# Unitary freedom of Kraus operators: limits and scaling

## Theorem

On a $d$-dimensional space let $\mathcal E(\rho)=\sum_iK_i\rho K_i^\dagger$ with $\sum_iK_i^\dagger K_i=1$. Two finite sets, padded with zeros to equal length $m$, give the same map if and only if

$$K_i=\sum_j u_{ij}L_j,\qquad u\ \text{unitary}.$$

**Proof.** Stack the entries of $K_i$ into column $i$ of a $d^2\times m$ matrix $A$; build $B$ likewise from the $L_j$. The entries of $AA^\dagger$ are the matrix elements of the map, so equal maps means $AA^\dagger=BB^\dagger$.

- If $A=Bu^T$ with $u$ unitary, then $AA^\dagger=BB^\dagger$.
- Conversely, $AA^\dagger=BB^\dagger$ gives $\|A^\dagger v\|=\|B^\dagger v\|$ for every $v$. The isometry $B^\dagger v\mapsto A^\dagger v$ extends to a unitary $W$ on $\mathbb C^m$. Hence $A=BW^\dagger$ and $u=W^*$.

**Canonical set.** Diagonalise the Gram matrix $(A^\dagger A)_{ij}=\mathrm{Tr}\,K_i^\dagger K_j$ with a unitary $V$. The columns of $AV$ are Kraus operators $C_i$ with

$$\mathrm{Tr}\,C_i^\dagger C_j=w_i\delta_{ij},\qquad \sum_iw_i=d.$$

The nonzero weights $w_i$ are eigenvalues of $AA^\dagger$, so the map fixes them.

## Model and dimensionless groups

Premises: an undriven two-level atom, $\sigma=|g\rangle\langle e|$, in the rotating frame; Markovian decay at rate $\Gamma$ into vacuum; all light detected over one step $\Delta t$.

Put $x=\Gamma\Delta t$ and $p=1-e^{-x}$. Weisskopf–Wigner decay leaves $|g,0\rangle$ unchanged and gives

$$|e,0\rangle\to e^{-x/2}|e,0\rangle+\sqrt p\,|g,1\rangle,$$

with the photon in the mode of envelope $e^{-\Gamma t/2}$, $0<t<\Delta t$.

**Counting.** Projection on photon number gives

$$K_0=|g\rangle\langle g|+e^{-x/2}|e\rangle\langle e|,\qquad K_1=\sqrt p\,\sigma.$$

This set is canonical, with $w_0=2-p$ and $w_1=p$.

**Homodyne.** A mode-matched local oscillator of mean photon flux $\Phi$ displaces the mode by the real amplitude $\sqrt N$, where $N=\Phi\Delta t$. Then $n$ photons are counted. The mixing matrix is the displacement operator, $u_{nj}=\langle n|D|j\rangle$. From $D|1\rangle=(a^\dagger-\sqrt N)D|0\rangle$, with $a^\dagger$ the mode's creation operator,

$$M_n=\sqrt{P_n}\,(K_0+y_nK_1),\qquad P_n=e^{-N}\frac{N^n}{n!},\qquad y_n=\frac{n-N}{\sqrt N}.$$

Brackets denote averages over $P_n$:

$$\langle y\rangle=0,\quad\langle y^2\rangle=1,\quad\langle y^3\rangle=N^{-1/2},\quad\langle y^4\rangle=3+1/N.$$

The first two give $\sum_nM_n\rho M_n^\dagger=\mathcal E(\rho)$ for this infinite set, at every $N>0$.

**Dimensions.** Kraus operators are dimensionless. The quantities $\Gamma$, $\Phi$, $\Delta t$ involve one dimension, time, and leave two groups: $x$ fixes the map, and $N$ fixes $u$.

## Step length

- $x\ll1$: $w_1=x-x^2/2+O(x^3)$. Thus $K_1$ scales as $\sqrt{\Delta t}$, while $1-K_0$ scales as $\Delta t$.
- $x\gg1$: $w_{0,1}=1\pm e^{-x}$ become degenerate. The pair $(K_0\pm K_1)/\sqrt2$ has overlap $(w_0-w_1)/2=e^{-x}$ and becomes canonical too.
- Crossover: at $x=\ln2$ an excited atom gives both counting outcomes with equal probability.

## Oscillator strength

For $N\ll1$, expansion in $\sqrt N$ gives, up to $O(N)$,

$$M_0\simeq K_0-\sqrt N K_1,\qquad M_1\simeq K_1+\sqrt N K_0,\qquad M_2\simeq\sqrt{2N}\,K_1.$$

Counting returns as $N\to0$.

For $N\gg1$ at fixed $y$, Stirling's formula gives

$$\ln\left(\sqrt{2\pi N}\,P_n\right)=-\frac{y^2}{2}+\frac{y^3-3y}{6\sqrt N}+O(1/N).$$

Divide $M_n$ by the square root of the outcome spacing $N^{-1/2}$:

$$M(y)=\frac{e^{-y^2/4}}{(2\pi)^{1/4}}\left[1+\frac{y^3-3y}{12\sqrt N}+O(1/N)\right](K_0+yK_1).$$

The crossover from discrete clicks to a continuous record lies at $N\sim1$.

## Conditional states

Start in $|e\rangle$. Outcome $n$ has probability $P_n(1-p+py_n^2)$ and leaves a state proportional to $\sqrt{1-p}\,|e\rangle+\sqrt p\,y_n|g\rangle$. Its dipole, the expectation of $\sigma+\sigma^\dagger$, is

$$s_n=\frac{2\sqrt{p(1-p)}\,y_n}{1-p+py_n^2}.$$

The mean of $s_n$ over outcomes is fixed by the map and vanishes. The mean square depends on $u$:

$$Q=4p\left\langle\frac{y^2}{1+ry^2}\right\rangle,\qquad r=e^x-1.$$

Counting leaves $|e\rangle$ or $|g\rangle$, so it has $Q=0$.

**Small $N$, fixed $x$.** The outcomes $n=0$ and $n=1$ contribute $4pN$ and $4(1-p)N$, so $Q=4N+O(N^2)$.

**Small $x$, fixed $N$.** Expand the denominator and use $\langle y^4\rangle$:

$$Q=4x\left[1-\left(\frac72+\frac1N\right)x+O(x^2)\right].$$

**Both small, fixed ratio.** The term $n=1$, with $P_1\simeq N$ and $y_1^2\simeq1/N$, is of first order; the rest are of second order. Hence

$$Q\simeq\frac{4xN}{x+N}=\frac{4\Gamma\Phi}{\Gamma+\Phi}\,\Delta t.$$

This crossover lies at $N=x$, that is $\Phi=\Gamma$, independent of the step.

**Infinite $N$.** The average becomes a Gaussian integral:

$$Q_\infty=4e^{-x}\left[1-\sqrt{\frac{\pi}{2r}}\;e^{1/(2r)}\,\mathrm{erfc}\frac1{\sqrt{2r}}\right].$$

For $x\gg1$, expansion in $r^{-1/2}$ gives

$$Q_\infty=4e^{-x}\left[1-\sqrt{\pi/2}\;e^{-x/2}+O(e^{-x})\right].$$

## Numbers

A model atom stands in for $^{87}$Rb D2 fluorescence, with an assumed lifetime $1/\Gamma$ of 25 ns and an assumed wavelength $\lambda$ of 800 nm. The results are the model's.

A step of 1 ns gives $x$ = 0.0400, $w_0$ = 1.961 and $w_1$ = 0.0392. The mean oscillator power is $\Phi hc/\lambda$.

| Regime | $N$ | Power (pW) | $Q$ |
|---|---|---|---|
| Near counting | 0.001 | 0.248 | 0.00391 |
| $\Phi=\Gamma$ | 0.0400 | 9.93 | 0.0800 |
| $\Phi=1/\Delta t$ | 1 | 248 | 0.138 |
| Strong oscillator | 25 | 6210 | 0.141 |
| Gaussian limit | $\infty$ | $\infty$ | 0.141 |

The two crossovers differ in power by the factor $1/x$ = 25. At $N=1$ the weights $P_n$ still have unit skewness, yet $Q$ has reached 98.0% of $Q_\infty$. Every row describes the same map, with mean excited population $e^{-x}$ = 0.961 after the step.

The mean square dipole $Q$ is plotted against $N$ at fixed $x$ = 0.0400, so the map is the same along the whole curve. Most of the rise takes place around $\Phi=\Gamma$, and little is left at $\Phi=1/\Delta t$, where discrete clicks give way to a continuous record. The approximation $4xN/(x+N)$ follows the full sum through the first crossover, but levels off at $4x$ = 0.160, above $Q_\infty$ = 0.141.

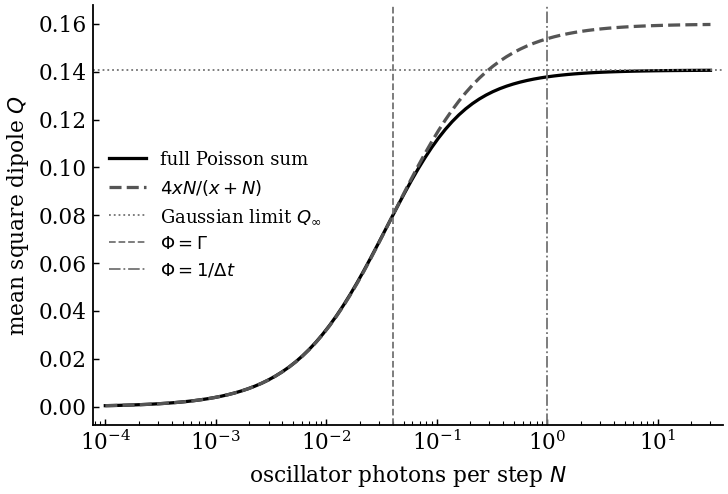

